\section*{The claim and its conventions}

An InAlN barrier on GaN carries a field at equilibrium. A leakage law that depends on the field alone therefore gives a current at zero bias, which equilibrium forbids. I want the factor that removes this current, and the conductance left at zero bias.

My conventions are these. The reverse bias $V$ is positive when the gate is negative with respect to the channel. $F$ is the magnitude of the barrier field, which pushes electrons from gate to channel. $J$ is the magnitude of the current density carried by electrons going from gate to channel, and it turns negative if the net electron flow reverses. The elementary charge is $q>0$. The electrochemical potentials of gate and channel are $\mu_g$ and $\mu_c$, so
\begin{equation}
\mu_g-\mu_c=qV ,\qquad v\equiv \frac{qV}{kT}. \label{bias}
\end{equation}

The channel is a populated sheet whose band edge keeps a fixed distance from $\mu_c$, and the barrier of thickness $t$ holds no space charge. The electrostatic drop $Ft$ then grows by exactly the applied bias:
\begin{equation}
F(V)=F_0+\frac{V}{t}. \label{field}
\end{equation}

For the Poole--Frenkel law I take a trap that is charged when empty. At a distance $r$ down the field, the electron energy relative to the unperturbed band edge at the trap is $-q^2/(4\pi\varepsilon_0\varepsilon r)-qFr$. Its derivative vanishes at $r_s=\sqrt{q/(4\pi\varepsilon_0\varepsilon F)}$, where the two terms are equal. The maximum there lies below the unperturbed edge by
\begin{equation}
2qFr_s=\beta\sqrt F,\qquad \beta=\sqrt{\frac{q^3}{\pi\varepsilon_0\varepsilon}} . \label{beta}
\end{equation}
With a trap level aligned to $\mu_g$ and a trap depth $\phi_t$, the law reads
\begin{equation}
J_{PF}(F)=q\mu N F\exp\!\left(-\frac{\phi_t-\beta\sqrt F}{kT}\right), \label{pf}
\end{equation}
where $\mu$ is the mobility and $N$ the effective density of states on the leakage path. The claim is
\begin{equation}
J(V)=J_{PF}\bigl(F(V)\bigr)\left[1-e^{-qV/kT}\right],\qquad
G_0\equiv\left.\frac{dJ}{dV}\right|_{0}=\frac{q\,J_{PF}(F_0)}{kT}. \label{claim}
\end{equation}

For numbers I use a model gate at 300 K. Its assumed parameters are a barrier thickness of 5 nm, an equilibrium field of 0.1 V/nm, a high-frequency relative permittivity of 5.5, a trap depth of 1.1 eV, a density of states of 10¹⁹ cm$^{-3}$ and a path mobility of 1 cm$^2$/(V\,s). The numbers below belong to this model, not to a measured InAlN layer. They give $\beta\sqrt{F_0}=$ 0.324 eV and $J_{PF}(F_0)=$ 145 nA/cm$^2$. The latter is the false zero-bias current that the uncorrected law predicts.

\section*{Route one: a reversible step between two levels}

I describe the leakage by one slow step. An electron leaves a trap level $E_t$ next to the gate and enters a transport level $E_c$. Everything upstream of the step is in equilibrium with the gate, and everything downstream is in equilibrium with the channel. The occupations are
\begin{equation}
f_t=\frac{1}{1+e^{(E_t-\mu_g)/kT}},\qquad
f_c=\frac{1}{1+e^{(E_c-\mu_c)/kT}} . \label{occ}
\end{equation}
Let $N_t$ be the number of such steps per area, and let $k_+$ and $k_-$ be the emission and capture coefficients. They depend on the lattice temperature and on the field, but not on the occupations. An electron needs a filled initial level and an empty final one, so the two one-way currents are
\begin{equation}
J_+=qN_tk_+f_t(1-f_c),\qquad J_-=qN_tk_-f_c(1-f_t). \label{oneway}
\end{equation}

Now I need $k_-/k_+$ at the field $F(V)$, which is not the equilibrium field of the device. I hold the field at $F(V)$ in thought and give both levels a common electrochemical potential $\bar\mu$. Detailed balance requires $J_+=J_-$ in that state. Since $f/(1-f)=e^{-(E-\bar\mu)/kT}$ for each level,
\begin{equation}
\frac{k_-}{k_+}=\frac{f_t}{1-f_t}\,\frac{1-f_c}{f_c}\bigg|_{\bar\mu}
=e^{(E_c-E_t)/kT}. \label{db}
\end{equation}
The auxiliary $\bar\mu$ has cancelled. The ratio is thus a property of the step at this field, and I may use it when the two potentials differ. Putting the occupations \eqref{occ} back in gives
\begin{equation}
\frac{J_-}{J_+}=e^{(E_c-E_t)/kT}\,e^{-(E_c-\mu_c)/kT}\,e^{(E_t-\mu_g)/kT}
=e^{-(\mu_g-\mu_c)/kT}=e^{-qV/kT}. \label{ratio}
\end{equation}
Both level energies drop out, and with them the barrier lowering $\beta\sqrt F$. The net current is
\begin{equation}
J=J_+-J_-=J_+\left[1-e^{-qV/kT}\right]. \label{net}
\end{equation}

It remains to identify $J_+$. The Poole--Frenkel law describes emission into empty transport states, so
\begin{equation}
J_{PF}(F)=qN_tk_+(F)f_t ,\qquad J_+=J_{PF}(F)(1-f_c). \label{ident}
\end{equation}
The trap sits next to the gate, so $E_t-\mu_g$ and $f_t$ do not change with bias, and the field dependence of $J_{PF}$ is that of $k_+$. The transport level lies at $E_c-\mu_c=\phi_t-\beta\sqrt F+qV$. At zero bias this is 30.0 $kT$ in the model gate. Its slope with respect to $qV$ is $1-\beta/(2qt\sqrt F)$, which is 0.676 at zero bias and grows with $F$. The level therefore moves away from $\mu_c$ as the reverse bias rises. I set $1-f_c=1$, and \eqref{net} becomes the first part of \eqref{claim}.

For the conductance I differentiate:
\begin{equation}
\frac{dJ}{dV}=\frac{1}{t}\frac{dJ_{PF}}{dF}\left[1-e^{-qV/kT}\right]
+\frac{q}{kT}J_{PF}(F)\,e^{-qV/kT}. \label{deriv}
\end{equation}
At $V=0$ the first term vanishes and the second is $qJ_{PF}(F_0)/kT$. The false zero-bias current has become an exchange current: electrons cross at the rate $J_{PF}(F_0)/q$ per area in each direction.

\section*{Route two: integrating the drift--diffusion equation}

Here I make no statement about one-way rates. I follow the electron density $n(x)$ along the leakage path, from a release plane at $x=0$ on the gate side to the channel at $x=t$. The transport edge has energy $U(x)$. With the Einstein relation $D=\mu kT/q$, the current density toward the channel is
\begin{equation}
J=-qD\left(\frac{dn}{dx}+\frac{n}{kT}\frac{dU}{dx}\right)
=-qD\,e^{-U/kT}\frac{d}{dx}\left(n\,e^{U/kT}\right). \label{dd}
\end{equation}
In the steady state, without generation or recombination on the path, $J$ does not depend on $x$. I multiply by $e^{U/kT}$ and integrate:
\begin{equation}
J\int_0^t e^{U/kT}\,dx=qD\left[n(0)e^{U(0)/kT}-n(t)e^{U(t)/kT}\right]. \label{int}
\end{equation}

The two ends are in equilibrium with their reservoirs. I count energies from $\mu_g$, so that $\mu_c=-qV$, and use Boltzmann statistics:
\begin{equation}
n(0)=N e^{-U(0)/kT},\qquad n(t)=N e^{-(U(t)+qV)/kT}. \label{bc}
\end{equation}
The edge energies cancel in the bracket of \eqref{int}, and
\begin{equation}
J=\frac{qDN}{\int_0^t e^{U/kT}dx}\left[1-e^{-qV/kT}\right]. \label{general}
\end{equation}
This holds for any shape $U(x)$. The fraction is the current that would flow if the channel end were kept empty, with the same $U$.

I now put in the edge that leads to the Poole--Frenkel law. The trap potential enters through the lowered release energy, and beyond the release plane the edge falls linearly:
\begin{equation}
U(x)=\phi_t-\beta\sqrt F-qFx . \label{ramp}
\end{equation}
The integral is elementary:
\begin{equation}
\int_0^t e^{U/kT}dx=e^{(\phi_t-\beta\sqrt F)/kT}\,\frac{kT}{qF}\left(1-e^{-qFt/kT}\right). \label{quadr}
\end{equation}
With $qD\cdot qF/kT=q\mu F$ the prefactor of \eqref{pf} appears, and
\begin{equation}
J=J_{PF}(F)\,\frac{1-e^{-qV/kT}}{1-e^{-qFt/kT}} . \label{full}
\end{equation}

The denominator shows what the polar field does. By \eqref{field}, $qFt/kT=qF_0t/kT+v$. In the model gate $qF_0t/kT=$ 19.3, so at zero bias the denominator differs from 1 by 4.0 parts in a billion, and by less under reverse bias. Dropping it gives \eqref{claim}. The derivative at $V=0$ again comes from the numerator, because the numerator vanishes there, and it equals $qJ_{PF}(F_0)/kT$ once the denominator is set to 1.

The opposite case is a barrier with $F_0=0$. Then $Ft=V$, numerator and denominator cancel, and \eqref{full} reduces to $J=J_{PF}(V/t)$. The uncorrected law vanishes at zero bias by itself in that case, and for transport-limited leakage multiplying it by the bracket would be an error. For such leakage, \eqref{claim} thus holds down to zero bias if $qF_0t\gg kT$.

The solution also shows where the backward current sits. Integrating \eqref{dd} from 0 to $x$ instead of to $t$ gives
\begin{equation}
\frac{n(x)}{n(0)}=e^{qFx/kT}\left[1-\left(1-e^{-v}\right)\frac{1-e^{-qFx/kT}}{1-e^{-qFt/kT}}\right]. \label{profile}
\end{equation}
At the release plane the drift current is $q\mu F n(0)=J_{PF}(F)$. The diffusion current follows from the slope of \eqref{profile}:
\begin{equation}
-qD\left.\frac{dn}{dx}\right|_{0}=-J_{PF}(F)\,\frac{e^{-v}-e^{-qFt/kT}}{1-e^{-qFt/kT}}
\;\longrightarrow\;-J_{PF}(F)\,e^{-qV/kT}. \label{diffu}
\end{equation}
The arrow is the limit $qF_0t\gg kT$. The two terms of the corrected law are therefore drift and back-diffusion at the release plane. At $V=0$ they cancel there, and by \eqref{profile} with $v=0$ they cancel at every other $x$ as well.

\section*{What the factor changes}

Both routes make the backward current $J_{PF}(F(V))\,e^{-qV/kT}$. A tempting shortcut is to subtract the false current as a constant, $J_{sub}=J_{PF}(F(V))-J_{PF}(F_0)$. This also vanishes at $V=0$, but its slope there is $J'_{PF}(F_0)/t$. From \eqref{pf}, its ratio to the conductance in \eqref{claim} is
\begin{equation}
\rho=\frac{kT}{qt}\,\frac{J'_{PF}(F_0)}{J_{PF}(F_0)}
=\frac{kT}{qF_0t}\left(1+\frac{\beta\sqrt{F_0}}{2kT}\right). \label{rho}
\end{equation}
The model gate has $\rho=$ 0.375, so the shortcut gives too small a conductance. The value from \eqref{claim} is $G_0=$ 5.62 nA/(mV\,cm$^2$).

To second order in the bias,
\begin{equation}
J=J_{PF}(F_0)\left[v+\left(\rho-\tfrac12\right)v^2+\dots\right]. \label{second}
\end{equation}
Here $\rho-\tfrac12=$ −0.125. The negative sign means that, near zero bias, a small forward bias drives a larger current than a reverse bias of the same size.

The reverse bias $V$ is varied in the figure, with negative values for forward bias, while $T=$ 300 K, $t=$ 5 nm, $F_0=$ 0.1 V/nm and $\varepsilon=$ 5.5 are held fixed; the currents are in units of $J_{PF}(F_0)$. The uncorrected law keeps its false current at zero bias, whereas $J$ and $J_{sub}$ both vanish there, $J$ with the steeper slope. Toward larger reverse bias $J$ joins the uncorrected law, while $J_{sub}$ stays below it by the constant that was subtracted.

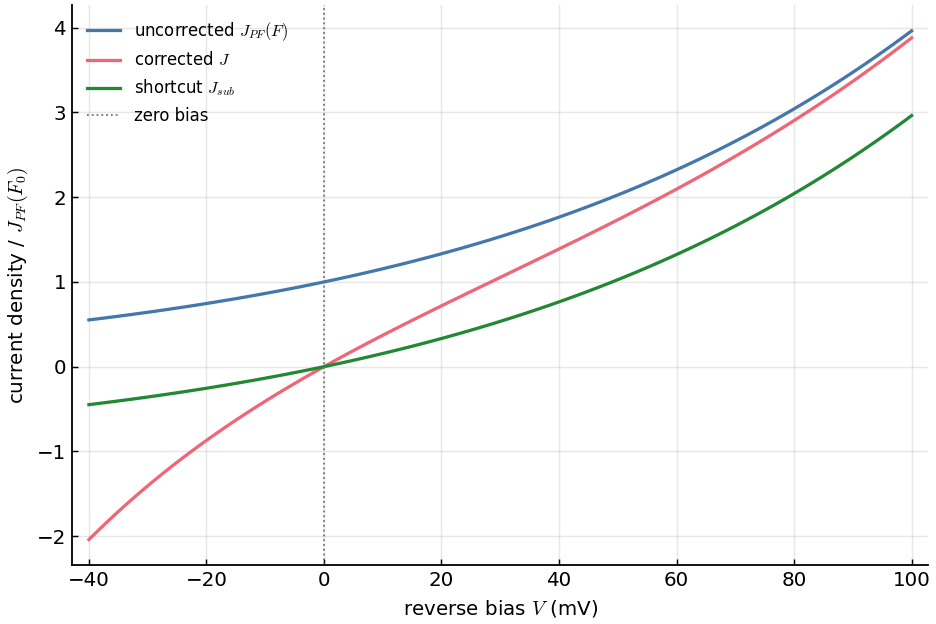

The table gives the currents in units of $J_{PF}(F_0)$.

\begin{center}
\begin{tabular}{ccccc}
$V$ (mV) & $J_{PF}(F)$ & $1-e^{-qV/kT}$ & $J$ & $J_{sub}$\\
\hline
10 & 1.16 & 0.321 & 0.371 & 0.155\\
50 & 2.03 & 0.855 & 1.73 & 1.03\\
100 & 3.96 & 0.979 & 3.88 & 2.96\\
500 & 357 & 1.00 & 357 & 356
\end{tabular}
\end{center}

The bracket differs from 1 by a fraction $\eta$ at $V=(kT/q)\ln(1/\eta)$. For $\eta=$ 0.01 this is 119 mV. A fit of the uncorrected law to data from this model should therefore start above that bias, or include the bracket.

\section*{What each route assumes}

Both routes take the lattice at one temperature $T$, a steady state, and reservoirs that keep their own electrochemical potentials. Both use \eqref{field} to turn bias into field. If the channel sheet empties, \eqref{field} has to be replaced by the electrostatics of the depleted structure. The bracket stays as it is, since neither \eqref{ratio} nor \eqref{general} used \eqref{field}.

\textbf{Route one} assumes:
\begin{itemize}
\item One step limits the current, and the whole difference $qV$ lies across it. If the step takes a smaller part $\Delta\mu$ of the difference, the same algebra gives $1-e^{-\Delta\mu/kT}$.
\item The coefficients $k_\pm$ depend on field and temperature, not on occupations, and obey detailed balance at each fixed field.
\item The measured or modelled $J_{PF}$ is the one-way emission current, with $f_t$ fixed by the gate and $f_c\ll1$.
\end{itemize}
It needs no mobility, no Einstein relation and no shape of the band edge. The prefactor and the exponent of $J_{PF}$ are inputs.

\textbf{Route two} assumes:
\begin{itemize}
\item Drift--diffusion with a constant mobility and the Einstein relation holds along the path, down to the length $kT/(qF)$ over which $e^{U/kT}$ decays, 0.259 nm at zero bias and shorter under reverse bias.
\item The release plane stays in equilibrium with the gate while current flows. Emission from the trap is thus fast, and transport down the ramp limits the current.
\item Boltzmann statistics hold on the whole path. By \eqref{profile}, $n(x)$ does not decrease toward the channel when $0\le V\le Ft$, so the channel end is the critical point. There the edge lies $\phi_t-\beta\sqrt F-qF_0t$ above $\mu_c$, which is 5.51 $kT$ at the largest bias in the table and more at smaller reverse bias.
\item The trap well enters through $\beta\sqrt F$ alone, and the distance $r_s$ from trap to release plane, 1.62 nm at $F_0$, is set to zero. Keeping the full well in $U(x)$ changes the fraction in \eqref{general}, and hence the prefactor of the law, but not the bracket.
\end{itemize}

The two pictures differ in where the electrochemical potential falls. Route one puts the drop at the emission step. In route two the bracket of \eqref{profile} equals $e^{(\mu(x)-\mu_g)/kT}$, with $\mu(x)$ the local electrochemical potential. For $qF_0t\gg kT$ and $v>\ln2$, it has come down to $2e^{-v}$ at
\begin{equation}
x^*=\frac{kT}{qF}\ln\left(e^{v}-1\right), \label{xstar}
\end{equation}
where all but $kT\ln2$ of the drop is complete. At 500 mV this lies 2.50 nm from the release plane, so the drop is spread over part of the barrier. Emission-limited and transport-limited leakage thus share the factor $1-e^{-qV/kT}$, and the factor cannot tell which of the two limits the current.